\section*{Late-time write asymmetry: the linearised bulk charge}

\textbf{Premises.} n-channel access transistor, word line at $V_{PP}$, uniformly doped body at $-V_{bb}$. All other voltages are referred to ground. The bit line is held at $V_B$ to write a one and at 0 to write a zero. The load is a constant capacitance $C_s$ at storage-node voltage $V$. Gradual channel, drift current, constant gain factor $\beta$, inversion at both channel ends.

\subsection*{Result under examination}

Let $q(v)$ be the inversion charge per area divided by the oxide capacitance per area, at channel potential $v$. The current from potential $b$ to potential $a<b$ is
\begin{equation}
I=\beta\int_a^b q(v)\,dv .
\end{equation}

\emph{One:} put $y=V_B-V$. Then
\begin{equation}
C_s\frac{dy}{dt}=-\beta\int_{V_B-y}^{V_B}q\,dv=-\beta\,q(V_B)\,y+O(y^2).
\end{equation}

\emph{Zero:} the same step at the other end gives $C_s\,dV/dt=-\beta\,q(0)\,V+O(V^2)$. Hence
\begin{equation}
\tau_1=\frac{C_s}{\beta q(V_B)},\qquad \tau_0=\frac{C_s}{\beta q(0)},\qquad \frac{\tau_1}{\tau_0}=\frac{q(0)}{q(V_B)} .
\end{equation}

These expressions hold for any smooth $q$ with $q(0)>0$ and $q(V_B)>0$. The linearised model sets $q=V_{PP}-V_{T0}-nv=n(V_m-v)$ with $V_m=(V_{PP}-V_{T0})/n$, so that
\begin{equation}
\tau_1=\frac{C_s}{n\beta(V_m-V_B)},\qquad \tau_0=\frac{C_s}{n\beta V_m},\qquad r_0=\frac{\tau_1}{\tau_0}=\frac{V_m}{V_m-V_B}.
\end{equation}

\subsection*{Where the assumption enters}

Let $\phi_0$ be the surface band bending in inversion at $v=0$, $V_{bb}=0$, and put $\Phi=\phi_0+V_{bb}$. The depletion charge follows a square-root law with body factor $\gamma$:
\begin{equation}
q(v)=V_{PP}-V_{T0}-v-\gamma\left(\sqrt{\Phi+v}-\sqrt{\Phi}\right).
\end{equation}
$V_{T0}$ is the threshold at $v=0$ with the back bias applied. The linear model replaces the root by its tangent at $v=0$:
\begin{equation}
n=1+\frac{\gamma}{2\sqrt{\Phi}} .
\end{equation}
Tangent and root agree at $v=0$, so $\tau_0$ is unchanged. The whole error sits in $q(V_B)$, hence in $\tau_1$.

\subsection*{First correction}

Write $M=n(V_m-V_B)$ for the linearised end charge and $q(V_B)=M+\delta$. Subtracting root from tangent,
\begin{equation}
\delta=\frac{\gamma V_B}{2\sqrt{\Phi}}-\gamma\left(\sqrt{\Phi+V_B}-\sqrt{\Phi}\right)
=\frac{\gamma\left(\sqrt{\Phi+V_B}-\sqrt{\Phi}\right)^2}{2\sqrt{\Phi}} .
\end{equation}
With $\sqrt{\Phi+V_B}-\sqrt{\Phi}=V_B/(\sqrt{\Phi+V_B}+\sqrt{\Phi})$, the leading term in $V_B/\Phi$ is
\begin{equation}
\delta_1=\frac{\gamma V_B^2}{8\,\Phi^{3/2}} .
\end{equation}
The ratio becomes $r=r_0/(1+\delta/M)$, and to first order
\begin{equation}
r_1=r_0(1-\varepsilon_1),\qquad \varepsilon_1=\frac{\gamma V_B^2}{8\,\Phi^{3/2}\,n(V_m-V_B)} .
\end{equation}

\emph{Sign:} $\delta>0$, so the linear model overstates the asymmetry.

\emph{Bounds:} $\sqrt{\Phi+V_B}+\sqrt{\Phi}>2\sqrt{\Phi}$ gives $\delta<\delta_1$. Also $1-x<1/(1+x)$ for $x>0$. Therefore $r_1<r<r_0$.

\subsection*{Size in a cold cell}

Model cell: $V_{PP}=$ 2.4 V, $V_B=$ 1.0 V, $V_{bb}=$ 0.5 V. Assumed: $\gamma^2=$ 0.36 V; $\phi_0=$ 0.95 V at 300 K and 1.05 V at 220 K; $V_{T0}=$ 0.80 V at 300 K.

Threshold shift: take $\phi_0=2\phi_F$, with $\phi_F$ the bulk Fermi potential measured from midgap. Take the flat-band voltage as a temperature-independent constant minus $\phi_F$, and $\gamma$ as temperature-independent. Then $V_{T0}=\text{const}+\phi_0/2+\gamma\sqrt{\Phi}$, and cooling raises it by
\begin{equation}
\Delta V_{T0}=\frac{\Delta\phi_0}{2}+\gamma\,\Delta\sqrt{\Phi} ,
\end{equation}
which is 74.5 mV here.

How does the error from linearising the bulk charge grow with the bit-line voltage? The three forms of $\tau_1/\tau_0$ are plotted against $V_B$ for the cell at 220 K, with $V_{PP}=$ 2.4 V, $V_{bb}=$ 0.5 V, $\gamma^2=$ 0.36 V, $\phi_0=$ 1.05 V and $V_{T0}=$ 0.874 V held fixed. They nearly coincide at low $V_B$ and spread apart as $V_B$ rises, with the square-root result between the linear model and the first correction.

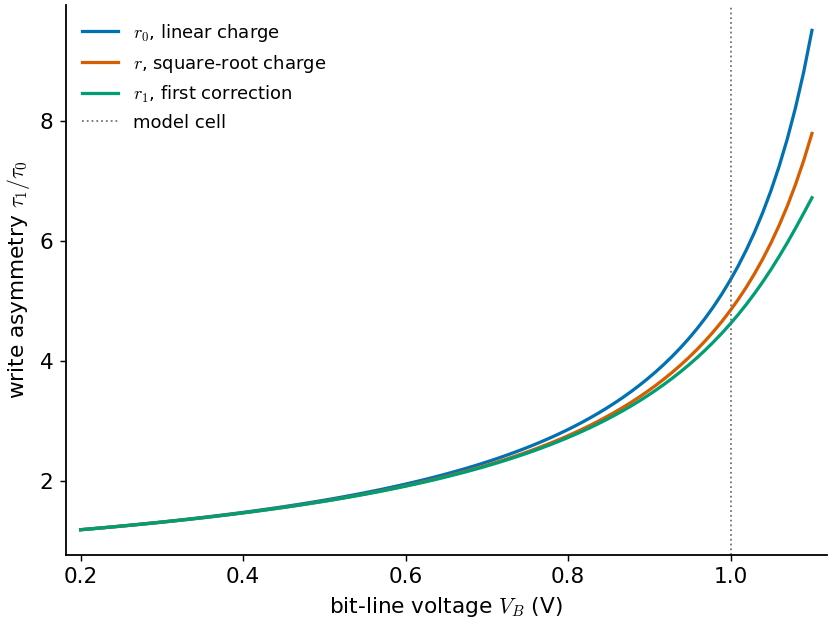

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & 300 K & 220 K \\
\hline
$V_{T0}$ (V) & 0.800 & 0.874 \\
$n$ & 1.249 & 1.241 \\
$M$ (mV) & 351 & 285 \\
$\delta_1$ (mV) & 43.0 & 38.9 \\
$\varepsilon_1$ (\%) & 12.2 & 13.7 \\
$r_0$, linear charge & 4.56 & 5.36 \\
$r_1$, first correction & 4.00 & 4.63 \\
$r$, square-root charge & 4.17 & 4.85 \\
\hline
\end{tabular}
\end{center}

\begin{itemize}
\item Cold cell: the first correction lowers the ratio by 13.7 \%. The full square root lowers it by 9.49 \%.
\item Cooling reduces $\delta_1$, because $\Phi$ grows. It reduces $M$ by a larger factor, because $V_{T0}$ rises. Hence $\varepsilon_1=\delta_1/M$ increases.
\item The raised threshold thus increases both the predicted asymmetry $r_0$ and the fractional error made by linearising the bulk charge.
\end{itemize}